\section*{The $C_8$ and $C_{10}$ recursion of DFT-D3 in a four-level model}

\subsection*{The recursion}

The dispersion energy of two sites A and B at a distance $R$ is written as
\begin{equation}\label{eq:series}
E_{\mathrm{disp}}=-\frac{C_6}{R^6}-\frac{C_8}{R^8}-\frac{C_{10}}{R^{10}}-\dots
\end{equation}
On this page the $C_n$ are the coefficients of second-order perturbation theory, and the terms carry no damping function or overall scale factor. We use atomic units, $\hbar=e=m_e=4\pi\varepsilon_0=1$, so that $C_n$ is measured in $E_h a_0^n$. DFT-D3 defines $C_8$ and $C_{10}$ from $C_6$ by two rules,
\begin{equation}\label{eq:d3c8}
C_8=3C_6\sqrt{Q_AQ_B},\qquad
Q_A=s_{42}\sqrt{Z_A}\,\rho_A,\qquad
\rho_A=\frac{\langle r^4\rangle_A}{\langle r^2\rangle_A},
\end{equation}
\begin{equation}\label{eq:d3c10}
C_{10}=\frac{49}{40}\,\frac{C_8^2}{C_6}.
\end{equation}
Here $Z_A$ is the atomic number, $s_{42}$ is a dimensionless parameter, and the averages run over the ground-state electron density of the atom. With the abbreviation $K=C_6C_{10}/C_8^2$, the second rule reads $K=49/40$.

\subsection*{Second-order energy of two spherical sites}

We adopt three premises. Each site consists of a fixed charge $+1$ and one mobile particle of charge $-1$ in a central potential, with a nondegenerate spherical ground state $|0\rangle$. The particles of different sites are distinguishable, so there is no exchange. The Coulomb coupling is replaced by its multipole series, which converges for $r_A+r_B<R$ and is used term by term for all positions.

Let the axes of both sites be parallel, with $z$ pointing from A to B. Define $q_{lm}=\sqrt{4\pi/(2l+1)}\,r^lY_{lm}$, with Condon--Shortley phases. The multipole series of two neutral sites is
\begin{equation}\label{eq:multipole}
\begin{aligned}
V&=\sum_{l,l'\ge1}\frac{(-1)^{l'}}{R^{l+l'+1}}\sum_m g_{ll'm}\,q^A_{lm}\,q^B_{l',-m},\\
g_{ll'm}&=\frac{(l+l')!}{\sqrt{(l+m)!\,(l-m)!\,(l'+m)!\,(l'-m)!}},
\end{aligned}
\end{equation}
where $|m|\le\min(l,l')$. The operator $q_{lm}$ turns $|0\rangle$ into a state of angular momentum $(l,m)$. The first-order energy therefore vanishes. Terms with different $(l,l',m)$ reach orthogonal product states, so they do not interfere in second order.

Label the excited levels of angular momentum $l$ by $\nu$, continuum included, and call their excitation energies $\epsilon_{\nu l}$. Completeness gives the closure relation
\begin{equation}\label{eq:closure}
\sum_\nu|\langle\nu lm|q_{lm}|0\rangle|^2=\frac{M_l}{2l+1},\qquad M_l=\langle r^{2l}\rangle .
\end{equation}
Let $p_{\nu l}$ be the fraction of this sum that level $\nu$ carries; by spherical symmetry it is independent of $m$. The pair $(l,l')$ then contributes $-C^{ll'}/R^{2(l+l'+1)}$ to the energy, with
\begin{equation}\label{eq:cll}
C^{ll'}=w_{ll'}\frac{M_l^AM_{l'}^B}{D_{ll'}},\qquad
\frac{1}{D_{ll'}}=\sum_{\nu,\nu'}\frac{p^A_{\nu l}\,p^B_{\nu'l'}}{\epsilon^A_{\nu l}+\epsilon^B_{\nu'l'}} .
\end{equation}
The weight $w_{ll'}$ collects the sum over $m$. Since $g_{ll'm}^2=\binom{l+l'}{l+m}\binom{l+l'}{l-m}$, Vandermonde's identity gives
\begin{equation}\label{eq:weights}
w_{ll'}=\frac{\sum_m g_{ll'm}^2}{(2l+1)(2l'+1)}=\frac{(2l+2l')!}{(2l+1)!\,(2l'+1)!},
\end{equation}
so that $w_{11}=2/3$, $w_{12}=w_{21}=1$, $w_{13}=w_{31}=4/3$ and $w_{22}=14/5$. Sorting by powers of $R$, we have
\begin{equation}\label{eq:sums}
C_6=C^{11},\qquad C_8=C^{12}+C^{21},\qquad C_{10}=C^{13}+C^{22}+C^{31}.
\end{equation}

\subsection*{The general statement: common denominators}

Because $\rho=M_2/M_1$, Eqs.~\eqref{eq:cll}--\eqref{eq:sums} give
\begin{equation}\label{eq:general}
\frac{C_8}{C_6}=\frac32\left(\rho_A\frac{D_{11}}{D_{21}}+\rho_B\frac{D_{11}}{D_{12}}\right).
\end{equation}
If the denominators are common, $D_{11}=D_{12}=D_{21}$, the spectrum drops out:
\begin{equation}\label{eq:common}
\frac{C_8}{C_6}=\frac32(\rho_A+\rho_B)=\frac{3\sqrt{\rho_A\rho_B}}{\sqrt{1-\delta^2}},\qquad
\delta=\frac{\rho_A-\rho_B}{\rho_A+\rho_B}.
\end{equation}
Two replacements turn this into Eq.~\eqref{eq:d3c8}. The arithmetic mean of $\rho_A$ and $\rho_B$ becomes the geometric mean, which multiplies $C_8$ by $\sqrt{1-\delta^2}$. Then each $\rho$ is multiplied by $s_{42}\sqrt Z$.

Counting independent particles does not produce the factor $\sqrt Z$. Put $N$ independent, distinguishable particles in the same orbital of a neutral site. The cross terms between particles vanish in Eq.~\eqref{eq:closure}, because $\langle0|q_{lm}|0\rangle=0$ for $l\ge1$. Every $C_n$ is then multiplied by $N_AN_B$, which cancels in $C_8/C_6$ and in $K$.

\subsection*{The four-level model}

The coefficients in Eq.~\eqref{eq:sums} involve $l=1,2,3$, and a spherical site needs at least one shell of $2l+1$ states for each of them. The smallest site that supplies every term thus has four levels, s, p, d and f, with 16 states in all. We take the excited states to be
\begin{equation}\label{eq:states}
|lm\rangle=\sqrt{\frac{2l+1}{M_l}}\;q_{lm}|0\rangle,\qquad l=1,2,3 .
\end{equation}
Each shell exhausts the sum in Eq.~\eqref{eq:closure}, so $p=1$ and $D_{ll'}=\epsilon_l^A+\epsilon_{l'}^B$. Both sites are given the same evenly spaced excited levels,
\begin{equation}\label{eq:ladder}
\epsilon_l=\Delta\,[1+(l-1)t],\qquad D_{ll'}=\Delta\,[2+(l+l'-2)t],
\end{equation}
with $\Delta>0$ and $t\ge0$. The denominators of $C_6$, $C_8$ and $C_{10}$ are then $2\Delta$, $(2+t)\Delta$ and $2(1+t)\Delta$.

For the ground state we choose a Gaussian density, proportional to $e^{-r^2/b^2}$, whose width $b$ may differ between the sites. Its moments are $M_1=3b^2/2$, $M_2=15b^4/4$ and $M_3=105b^6/8$. Hence $\rho=5b^2/2$, and
\begin{equation}\label{eq:moments}
M_1=\tfrac35\rho,\qquad M_2=\rho M_1,\qquad M_3=\tfrac75\rho^2M_1 .
\end{equation}
Inserting Eqs.~\eqref{eq:ladder} and \eqref{eq:moments} into Eqs.~\eqref{eq:cll} and \eqref{eq:sums} solves the model:
\begin{equation}\label{eq:solution}
\begin{aligned}
C_6&=\frac{3\rho_A\rho_B}{25\Delta},\\
C_8&=\frac{3(\rho_A+\rho_B)}{2+t}\,C_6,\\
C_{10}&=\frac{7\,(2\rho_A^2+3\rho_A\rho_B+2\rho_B^2)}{5(1+t)}\,C_6 .
\end{aligned}
\end{equation}
The bracket in the numerator of $C_{10}$ equals $(\rho_A+\rho_B)^2(7+\delta^2)/4$. The energy $\Delta$ and the overall size of the sites therefore cancel in $K$:
\begin{equation}\label{eq:K}
K=\frac{49}{45}\left[1+\frac{t^2}{4(1+t)}\right]\left(1+\frac{\delta^2}{7}\right).
\end{equation}

\subsection*{Which spectrum gives which rule}

\paragraph{Degenerate shells, $t=0$.}
All denominators equal $2\Delta$, and Eq.~\eqref{eq:solution} reproduces the general statement, Eq.~\eqref{eq:common}. Identical sites have $C_8=3\rho C_6$, which is the prefactor 3 of the first D3 rule. Their value of $K$ is $49/45$.

\paragraph{Harmonic ladder, $t=1$.}
Take an isotropic oscillator of mass $\mu$ and frequency $\omega$, with $b^2=1/(\mu\omega)$. The function $r^lY_{lm}e^{-r^2/2b^2}$ is an eigenfunction with energy $(l+3/2)\omega$. The states of Eq.~\eqref{eq:states} are thus oscillator eigenstates with $\epsilon_l=l\omega$, which is Eq.~\eqref{eq:ladder} with $\Delta=\omega$ and $t=1$. They exhaust the closure sums, so the four-level model has the same $C_6$, $C_8$ and $C_{10}$ as a pair of complete oscillators. For identical sites
\begin{equation}\label{eq:oscillator}
C_8=2\rho\,C_6,\qquad C_{10}=\frac{49}{10}\rho^2C_6,\qquad K=\frac{49}{45}\cdot\frac98=\frac{49}{40}.
\end{equation}
This is the second D3 rule. The factor $49/45$ comes from the angular weights and the Gaussian moments. The factor $9/8=3^2/(2\cdot4)$ comes from the denominators $2\omega$, $3\omega$ and $4\omega$.

\paragraph{Both rules together.}
Dividing Eq.~\eqref{eq:d3c8} by the model's $C_8$, at the same $C_6$, gives
\begin{equation}\label{eq:compare}
\frac{C_8^{\mathrm{D3}}}{C_8^{\mathrm{model}}}=s_{42}\,(Z_AZ_B)^{1/4}\,\sqrt{1-\delta^2}\,\left(1+\frac t2\right).
\end{equation}
The square bracket in Eq.~\eqref{eq:K} increases strictly with $t$, so identical sites have $K=49/40$ at $t=1$ and at no other $t\ge0$. Identical sites of this model therefore obey both D3 rules if and only if $t=1$ and $s_{42}\sqrt Z=2/3$. They are then two oscillators with $Q=2\rho/3$, and the scale factor in $Q$ equals the ratio of denominators $D_{11}/D_{12}$.

\subsection*{Numbers for the C--C pair of a methane dimer}

Let each site stand for the carbon atom ($Z=6$) of one molecule of the process gas methane, and consider the C--C term alone, at $R=4$~\AA. We assume $\rho=8\,a_0^2$ and $\Delta=0.4\,E_h$ for the sites, and we assume $s_{42}=0.5$ in the D3 rule. The numbers below belong to this model and are not data for methane.

Equation~\eqref{eq:solution} gives $C_6=19.2\,E_ha_0^6$ for every $t$, so the leading term is $C_6/R^6=2.80$~meV. The last column of the table applies Eqs.~\eqref{eq:d3c8} and \eqref{eq:d3c10} to this same $C_6$, with $Q=9.80\,a_0^2$.

\begin{center}
\begin{tabular}{lrrr}
\hline
 & model, $t=0$ & model, $t=1$ & D3 rules \\
\hline
$C_8/C_6$ ($a_0^2$) & 24.0 & 16.0 & 29.4 \\
$C_8$ ($E_ha_0^8$) & 461 & 307 & 564 \\
$C_{10}$ ($E_ha_0^{10}$) & 12042 & 6021 & 20321 \\
$K$ & 1.089 & 1.225 & 1.225 \\
$C_8/R^8$ (meV) & 1.18 & 0.78 & 1.44 \\
$C_{10}/R^{10}$ (meV) & 0.54 & 0.27 & 0.91 \\
$-E_{\mathrm{disp}}$, three terms (meV) & 4.52 & 3.85 & 5.15 \\
\hline
\end{tabular}
\end{center}

Here $s_{42}\sqrt Z=1.22$ exceeds 1, so by Eq.~\eqref{eq:compare} the D3 value of $C_8$ lies above the model's for every $t\ge0$. At $t=1$ the ratio is 1.837. The oscillator and D3 share the same $K$, so their $C_{10}$ values differ by the square of this ratio, 3.375.

For unequal sites, replace one molecule by silane. We represent its silicon atom ($Z=14$) by a site with the same $\Delta$ and $t$ and an assumed $\rho=12\,a_0^2$, so that $|\delta|=0.20$. In Eq.~\eqref{eq:compare} the geometric mean contributes the factor $\sqrt{1-\delta^2}=0.980$, and the scaling contributes $s_{42}(Z_AZ_B)^{1/4}=1.51$. For this pair the scaling thus changes $C_8$ more than the choice of mean does. At $t=1$, Eq.~\eqref{eq:K} gives $K=1.232$, above the D3 value by the factor $1+\delta^2/7$.

The curve of $K$ against $t$ for identical sites rises from $49/45$ at degenerate shells and crosses the D3 value $49/40$ only at the harmonic ladder, $t=1$. The figure shows Eq.~\eqref{eq:K} for this case, for the C--Si pair with $|\delta|=0.20$, and for a more unequal pair with $|\delta|=1/2$. Unequal sizes lift the curve and move the crossing to smaller $t$, but over the range shown they change $K$ much less than the level spacing does.

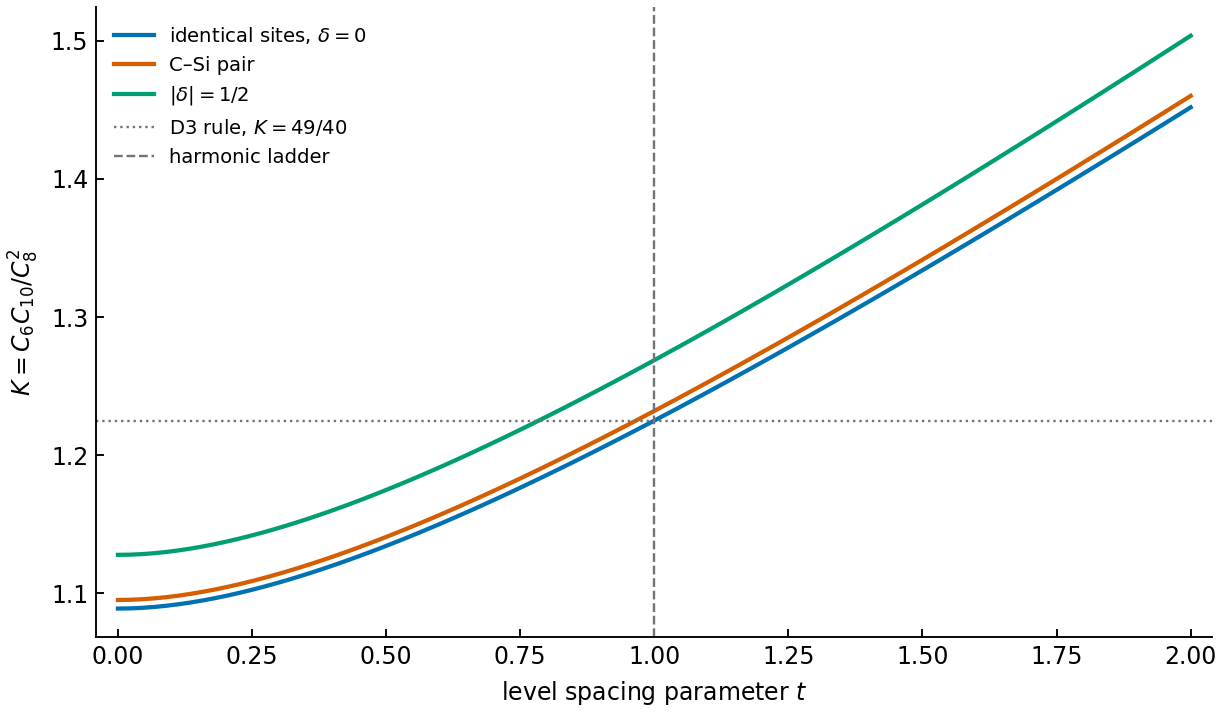

\subsection*{The general statement against the hydrogen atom}

A hydrogen atom with a fixed nucleus is a site of the kind assumed in Eq.~\eqref{eq:cll}. Its ground state $\psi_0\propto e^{-r}$ has the moments $\langle r^j\rangle=(j+2)!/2^{j+1}$. Thus $\rho=15/2$, and common denominators give $C_8/C_6=22.5\,a_0^2$ for two such atoms.

To include the actual denominators, expand the excited states of each $l$ in the $N_b$ functions $\sqrt{4\pi}\,r^kY_{lm}\psi_0$ with $k=l,\dots,l+N_b-1$. Integration by parts gives $\langle f\psi_0|\hat H-E_0|f\psi_0\rangle=\tfrac12\langle|\nabla f|^2\rangle$, where $\hat H$ is the atomic Hamiltonian and $E_0$ its ground-state energy. The overlap matrix, the matrix of $\hat H-E_0$ and the multipole vector are therefore
\begin{equation}\label{eq:matrices}
\begin{aligned}
(S_l)_{kk'}&=\langle r^{k+k'}\rangle,\\
(H_l)_{kk'}&=\tfrac12\,[kk'+l(l+1)]\,\langle r^{k+k'-2}\rangle,\\
(v_l)_k&=\langle r^{k+l}\rangle .
\end{aligned}
\end{equation}
An eigenvector $c_\nu$ of $H_lc_\nu=\epsilon_{\nu l}S_lc_\nu$, normalised to $c_\nu^TS_lc_\nu=1$, has $p_{\nu l}M_l=(c_\nu^Tv_l)^2$. The double sum in Eq.~\eqref{eq:cll} then becomes a matrix inverse:
\begin{equation}\label{eq:inverse}
C^{ll'}=w_{ll'}\,x^T\,(H_l\otimes S_{l'}+S_l\otimes H_{l'})^{-1}\,x,\qquad x=v_l\otimes v_{l'} .
\end{equation}

For $N_b=1$ the basis is that of Eq.~\eqref{eq:states}, so we have a four-level site again, now with hydrogen's moments. Its levels are
\begin{equation}\label{eq:hlevels}
\epsilon_l=\frac{l(2l+1)M_{l-1}}{2M_l},\qquad
\epsilon_1=\frac12,\quad\epsilon_2=\frac23,\quad\epsilon_3=\frac34 .
\end{equation}
Hence $D_{11}/D_{12}=6/7$, and Eq.~\eqref{eq:general} gives $C_8/C_6=19.3\,a_0^2$.

For $N_b=4$, Eq.~\eqref{eq:inverse} gives $C_6=6.499\,E_ha_0^6$, $C_8/C_6=19.1\,a_0^2$ and $K=1.38$. Both ratios differ from their $N_b=3$ values by less than one part in a thousand. This $K$ is larger than the oscillator value $49/40$ of Eq.~\eqref{eq:d3c10}. The common-denominator value of $C_8/C_6$ is too high by 18~\%, because the dipole--quadrupole denominator exceeds the dipole--dipole one: $D_{11}/D_{12}=0.851$.